Dear colleague,

The initial growth of the Boersch energy spread in a uniform beam follows from two-body Coulomb scattering between electrons whose transverse velocities are much larger than their longitudinal ones. The result derived below is

$$\frac{d\sigma_E^2}{dz}=\frac{j\,e^3\ln C}{8\sqrt{\pi}\,\varepsilon_0^2}\sqrt{\frac{m}{k_BT_\perp}} .$$

Here $\sigma_E$ is the rms energy spread carried by the longitudinal motion, $j$ the current density, $T_\perp$ the transverse temperature and $\ln C$ the Coulomb logarithm defined in section 4. I use SI units and take $e$ and $j$ as positive magnitudes.

## 1. Premises

1. The beam is steady and uniform, with laboratory density $n$ and mean velocity $v_0$ along $z$, so that $j=env_0$. I write $\gamma_0=(1-v_0^2/c^2)^{-1/2}$ and $p_0=\gamma_0mv_0$. The mean space-charge field is left out of the model.
2. In the frame that moves with the beam, called the beam frame, the electrons move nonrelativistically. Their velocities $\mathbf v$ have zero mean and a Gaussian distribution with $m\langle v_x^2\rangle=m\langle v_y^2\rangle=k_BT_\perp$ and $m\langle v_z^2\rangle=k_BT_\parallel$. Initially $T_\parallel\ll T_\perp$.
3. Positions and velocities of different electrons are independent. Energy is exchanged in completed, classical two-body encounters with impact parameters $b<b_{\max}$.

Primes mark the density and time of the beam frame: $n'=n/\gamma_0$ by length contraction, and $dt'=dz/(\gamma_0v_0)$ by time dilation along the path of the beam.

## 2. What one encounter does

Take two electrons with relative velocity $\mathbf u=\mathbf v_1-\mathbf v_2$ and centre-of-mass velocity $\mathbf V$. Then $\mathbf v_{1,2}=\mathbf V\pm\mathbf u/2$, and

$$v_{1z}^2+v_{2z}^2=2V_z^2+\tfrac12u_z^2 .$$

The encounter conserves $\mathbf V$. The sum on the left therefore changes by half the change of $u_z^2$.

Elastic scattering keeps $u=|\mathbf u|$ and turns $\mathbf u$ through an angle $\theta$. Let $\varphi$ be the azimuth about the initial direction of $\mathbf u$, counted from the plane that contains $\mathbf u$ and the $z$ axis. With $u_\perp^2=u^2-u_z^2$, the final longitudinal component is

$$u_z^{\rm f}=u_z\cos\theta+u_\perp\sin\theta\cos\varphi .$$

Since positions are independent and uniform, $\varphi$ is uniformly distributed. Squaring and averaging over $\varphi$ removes the cross term and replaces $\cos^2\varphi$ by $1/2$:

$$\overline{(u_z^{\rm f})^2}-u_z^2=-u_z^2\sin^2\theta+\tfrac12u_\perp^2\sin^2\theta=\tfrac12\sin^2\theta\,(u^2-3u_z^2).$$

For $u_z=0$ this is positive at every angle $0<\theta<\pi$: the encounter turns transverse motion into longitudinal motion.

The reduced mass is $m/2$. Rutherford's formula for the repulsive Coulomb force gives

$$\tan\frac\theta2=\frac qb,\qquad q(u)=\frac{e^2}{2\pi\varepsilon_0mu^2},\qquad \sin\theta=\frac{2bq}{b^2+q^2}.$$

The length $q$ is the impact parameter for a right-angle deflection. Now sum over impact parameters. With the substitution $s=b^2$,

$$\int_0^{b_{\max}}b\,\sin^2\theta\,db=2q^2\int_0^{b_{\max}^2}\frac{s\,ds}{(s+q^2)^2}=4q^2\,\mathcal L(u),$$

$$\mathcal L(u)=\frac12\left[\ln(1+\Lambda^2)-\frac{\Lambda^2}{1+\Lambda^2}\right],\qquad \Lambda(u)=\frac{b_{\max}}{q(u)} .$$

The integral converges at $b=0$, so no lower cutoff has to be chosen. The upper cutoff is needed, because $\mathcal L$ grows without bound as $b_{\max}$ increases.

## 3. From one encounter to a rate

Consider $N$ electrons in a beam-frame volume $\mathcal V$, with $N$ large and $n'=N/\mathcal V$. There are $N^2/2$ pairs to leading order in $N$. A pair with relative speed $u$ has encounters with impact parameters between $b$ and $b+db$ at the rate $2\pi b\,db\,u/\mathcal V$. Each encounter changes the pair's contribution to $\sum v_z^2$ by half the change of $u_z^2$. Dividing the total by $N$ gives

$$\frac{d\langle v_z^2\rangle}{dt'}=\frac{n'}4\left\langle u\int_0^{b_{\max}}2\pi b\,db\;\tfrac12\sin^2\theta\,(u^2-3u_z^2)\right\rangle .$$

The prefactor $1/4$ has two sources: one factor $1/2$ counts each pair once, and the other comes from the centre-of-mass identity. Insert the impact-parameter integral and $q(u)$:

$$\frac{d\langle v_z^2\rangle}{dt'}=\frac{n'}4\left\langle4\pi q^2\mathcal L\,u\,(u^2-3u_z^2)\right\rangle=\frac{n'e^4}{4\pi\varepsilon_0^2m^2}\left\langle\frac{\mathcal L(u)}u\left(1-\frac{3u_z^2}{u^2}\right)\right\rangle .$$

Momentum conservation keeps the mean of $v_z$ at zero, so $\langle v_z^2\rangle$ is the longitudinal variance.

## 4. The average for a longitudinally cold beam

First set $T_\parallel=0$, so that $u_z=0$. The difference of two independent Gaussian velocities has twice the variance of each. Both transverse components of $\mathbf u$ thus have variance $2k_BT_\perp/m$, and the relative speed has the normalized density

$$f(u)=\frac{2u}{u_0^2}\,e^{-u^2/u_0^2},\qquad u_0=2\sqrt{\frac{k_BT_\perp}m}.$$

The factor $u$ in $f$ cancels the factor $1/u$ in the rate. With $x=u/u_0$,

$$\left\langle\frac{\mathcal L}u\right\rangle=\frac2{u_0}\int_0^\infty e^{-x^2}\mathcal L(u_0x)\,dx=\frac{\sqrt\pi}{u_0}\ln C,$$

where the Coulomb logarithm is defined as the weighted mean

$$\ln C\equiv\frac2{\sqrt\pi}\int_0^\infty e^{-x^2}\mathcal L(u_0x)\,dx .$$

The weight integrates to one. This definition keeps the dependence of the scattering length on relative speed.

To evaluate it, define

$$q_0=q(u_0)=\frac{e^2}{8\pi\varepsilon_0k_BT_\perp},\qquad \Lambda_0=\frac{b_{\max}}{q_0}.$$

Since $q\propto u^{-2}$, we have $\Lambda=\Lambda_0x^2$. Rearranging $\mathcal L$ gives

$$\mathcal L=\ln(\Lambda_0x^2)-\frac12+\frac12\left[\ln\left(1+\frac1{\Lambda_0^2x^4}\right)+\frac1{1+\Lambda_0^2x^4}\right].$$

The mean of $\ln x^2$ with the weight $2e^{-x^2}/\sqrt\pi$ is the digamma value $\psi(1/2)=-\gamma_E-2\ln2$, where $\gamma_E$ is Euler's constant. Hence

$$\ln C=\ln\Lambda_0-\frac12-\gamma_E-2\ln2+\delta .$$

The remainder $\delta$ is the weighted mean of the last term in $\mathcal L$, which is positive. To bound it, replace $e^{-x^2}$ by one and put $y=\sqrt{\Lambda_0}\,x$. Integration by parts gives $\int_0^\infty\ln(1+y^{-4})\,dy=4\int_0^\infty dy/(1+y^4)$, and the last integral equals $\pi/(2\sqrt2)$. Therefore

$$0<\delta<\frac{5\sqrt\pi}{2\sqrt{2\Lambda_0}} ,$$

and $\delta$ vanishes as $\Lambda_0\to\infty$. This is the limit of weak collisions, in which the cutoff is much longer than the right-angle scattering length.

Substituting the average into the rate, with $\sqrt\pi/u_0=(\sqrt\pi/2)\sqrt{m/(k_BT_\perp)}$, yields

$$\frac{d\langle v_z^2\rangle}{dt'}=\frac{n'e^4\ln C}{8\sqrt\pi\,\varepsilon_0^2m^2}\sqrt{\frac m{k_BT_\perp}} .$$

## 5. Back to the laboratory

The Lorentz transformation gives an electron's laboratory energy as $E=\gamma_0(E'+v_0p_z')$. In the beam frame $p_z'=mv_z$ for nonrelativistic motion. The part of the energy deviation that is linear in $v_z$ is

$$\delta E=\gamma_0mv_0v_z=p_0v_z .$$

I define $\sigma_E$ as the rms value of this part, so $\sigma_E^2=p_0^2\langle v_z^2\rangle$. A small longitudinal velocity is thus multiplied by the full beam momentum.

Now convert the rate using $n'=j/(e\gamma_0v_0)$ and $dt'=dz/(\gamma_0v_0)$:

$$\frac{d\sigma_E^2}{dz}=\frac{p_0^2}{\gamma_0v_0}\,\frac{j}{e\gamma_0v_0}\,\frac{e^4\ln C}{8\sqrt\pi\,\varepsilon_0^2m^2}\sqrt{\frac m{k_BT_\perp}} .$$

Because $p_0^2=\gamma_0^2m^2v_0^2$, all factors of $\gamma_0$, $v_0$ and $m^2$ in front of the square root cancel. What remains is

$$\boxed{\frac{d\sigma_E^2}{dz}=\frac{j\,e^3\ln C}{8\sqrt\pi\,\varepsilon_0^2}\sqrt{\frac m{k_BT_\perp}}}$$

The nonrelativistic beam is the case $\gamma_0\to1$. The same expression holds for a faster beam when $j$ is measured in the laboratory, $T_\perp$ is defined in the beam frame, and motion within that frame is nonrelativistic.

The transverse temperature can be expressed through an angle. Transverse momentum is unchanged by the Lorentz transformation along $z$. Let $\alpha$ be the local rms angle in one transverse direction, measured about the local mean direction. For small angles, $\sqrt{\langle p_x^2\rangle}=p_0\alpha$, and therefore

$$k_BT_\perp=\frac{p_0^2\alpha^2}m,\qquad \frac{d\sigma_E^2}{dz}=\frac{j\,e^3\ln C}{8\sqrt\pi\,\varepsilon_0^2}\,\frac m{p_0\alpha} .$$

For a round beam of current $I$ and radius $r$, $j=I/(\pi r^2)$. If the beam is widened at fixed $I$, $p_0$ and product $r\alpha$, then $j/\alpha$ falls as $1/r$. At equal $\ln C$ the growth rate falls by the same factor. This is the benefit of defocusing within the model.

## 6. How cold is cold enough?

The word "initial" can be given a measure. Let $\tau=T_\parallel/T_\perp$, and in this section treat $\mathcal L$ as a constant. The relative velocity then has the density

$$\frac1{\pi^{3/2}u_0^3\sqrt\tau}\exp\left[-\frac{u_\perp^2+u_z^2/\tau}{u_0^2}\right].$$

Write $u_z=u\mu$ and $\kappa=1/\tau-1$. The exponent becomes $-u^2(1+\kappa\mu^2)/u_0^2$. The volume element is $2\pi u^2\,du\,d\mu$, and the integral over $u$ is elementary:

$$\int_0^\infty u\,e^{-u^2(1+\kappa\mu^2)/u_0^2}\,du=\frac{u_0^2}{2(1+\kappa\mu^2)} .$$

Dividing by the cold-beam average $\sqrt\pi/u_0$ gives the factor by which a finite longitudinal temperature changes the rate. For $0<\tau<1$,

$$R(\tau)=\frac1{\pi\sqrt\tau}\int_{-1}^1\frac{1-3\mu^2}{1+\kappa\mu^2}\,d\mu=\frac2{\pi\sqrt\tau}\left[\left(1+\frac3\kappa\right)\frac{\arctan\sqrt\kappa}{\sqrt\kappa}-\frac3\kappa\right].$$

As $\tau\to0$, $1/\sqrt\kappa=\sqrt\tau+O(\tau^{3/2})$ and $\arctan\sqrt\kappa=\pi/2-\sqrt\tau+O(\tau^{3/2})$. The bracket is then $\pi\sqrt\tau/2-4\tau+O(\tau^{3/2})$, so

$$R(\tau)=1-\frac8\pi\sqrt\tau+O(\tau).$$

The first correction goes with the square root of the temperature ratio. The condition for the boxed rate is therefore $8\sqrt\tau/\pi\ll1$. At $\tau=1$ we have $\kappa=0$, and the integral of $1-3\mu^2$ vanishes: equal temperatures produce no further growth.

The expansion of $R(\tau)$ for small $\tau$ is compared here with the full expression, through the reduction $1-R$ at constant $\mathcal L$. The two curves merge for a longitudinally cold beam. Toward equal temperatures the square-root term overestimates the reduction, while the full $1-R$ approaches one.

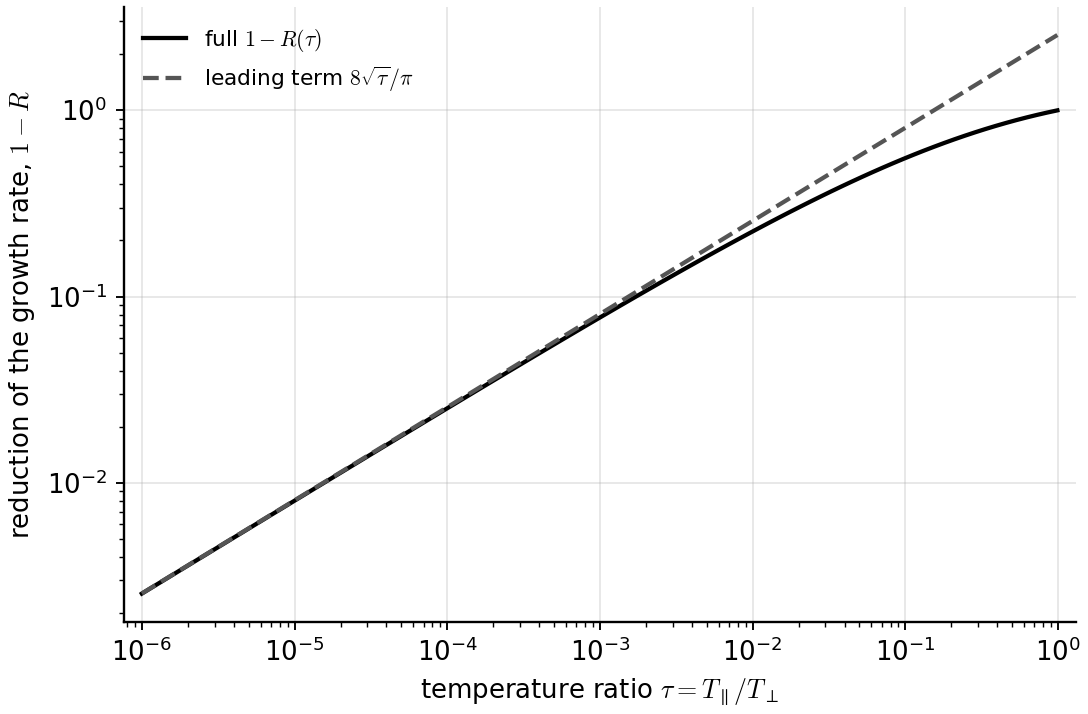

The ratio follows from the energy spread through $k_BT_\parallel=m\sigma_E^2/p_0^2$:

$$\tau=\frac{m\sigma_E^2}{p_0^2k_BT_\perp}=\left(\frac{m\sigma_E}{p_0^2\alpha}\right)^2 .$$

## 7. A defocused illumination section at 50 kV

Consider a model section of a cell-projection column. The accelerating voltage is 50 kV. The following values are assumed: current 10 µA, beam radius 0.2 mm, section length $L=$ 50 mm, local rms angle $\alpha=$ 0.0005 rad, and entrance spread $\sigma_E(0)=$ 0.5 eV rms. The radius and transverse temperature are held constant along the section.

The beam momentum follows from the kinetic energy $K=eU$ as $p_0c=\sqrt{K(K+2mc^2)}$, with $\gamma_0=1+K/(mc^2)=$ 1.098. The current density is $j=$ 79.6 A/m², and the transverse temperature corresponds to $k_BT_\perp=$ 26.2 meV.

For the cutoff I take the distance that two electrons with relative speed $u_0$ travel relative to each other during the flight. The beam-frame flight time is $L/(\gamma_0v_0)$, and $u_0=2\gamma_0v_0\alpha$. Thus

$$b_{\max}=2\alpha L .$$

This gives $b_{\max}=$ 50 µm. It is smaller than the beam radius and smaller than the beam-frame Debye length $\sqrt{\varepsilon_0k_BT_\perp/(n'e^2)}=$ 630 µm. The right-angle length is $q_0=$ 27.5 nm, so $\Lambda_0=$ 1820. The defining integral then gives $\ln C=$ 5.12.

The growth rate and the variance added over the section are

$$\frac{d\sigma_E^2}{dz}=0.864\ \mathrm{eV^2/m},\qquad L\,\frac{d\sigma_E^2}{dz}=0.0432\ \mathrm{eV^2}.$$

Starting from zero spread, the section would produce 0.208 eV rms. Variances add here because the boxed equation governs the total variance. The exit spread is therefore

$$\sigma_E(L)=\sqrt{\sigma_E^2(0)+L\,\frac{d\sigma_E^2}{dz}}=0.541\ \mathrm{eV}.$$

Three checks belong to this number.

- **Longitudinal temperature.** At the exit $\tau=$ 1.07 × 10⁻⁴, and the constant-logarithm factor is $R=$ 0.974. At the entrance it is 0.976. Energy conservation in the beam frame keeps $2T_\perp+T_\parallel$ fixed, so the fractional loss of $T_\perp$ is half the increase of $\tau$ to first order, or 7.9 × 10⁻⁶.
- **Cutoff.** In the limit of large $\Lambda_0$, doubling $b_{\max}$ adds $\ln2$ to the logarithm. This would raise the calculated rate by 14 percent.
- **Meaning of the width.** The mean relative speed is $\sqrt\pi\,u_0/2$. An electron therefore has on average $\mathcal N=n'\pi b_{\max}^2(\sqrt\pi\,u_0/2)\,L/(\gamma_0v_0)=$ 1.27 encounters inside the cutoff. For independent encounters the number met by an electron of given velocity is Poisson distributed. Averaging over velocities, the fraction with no encounter is at least $e^{-\mathcal N}=$ 0.280, because the exponential is convex. The added energy deviations thus contain a finite fraction at zero and are not Gaussian. The calculated 0.208 eV is an rms value and must not be converted to a full width at half maximum with the Gaussian factor.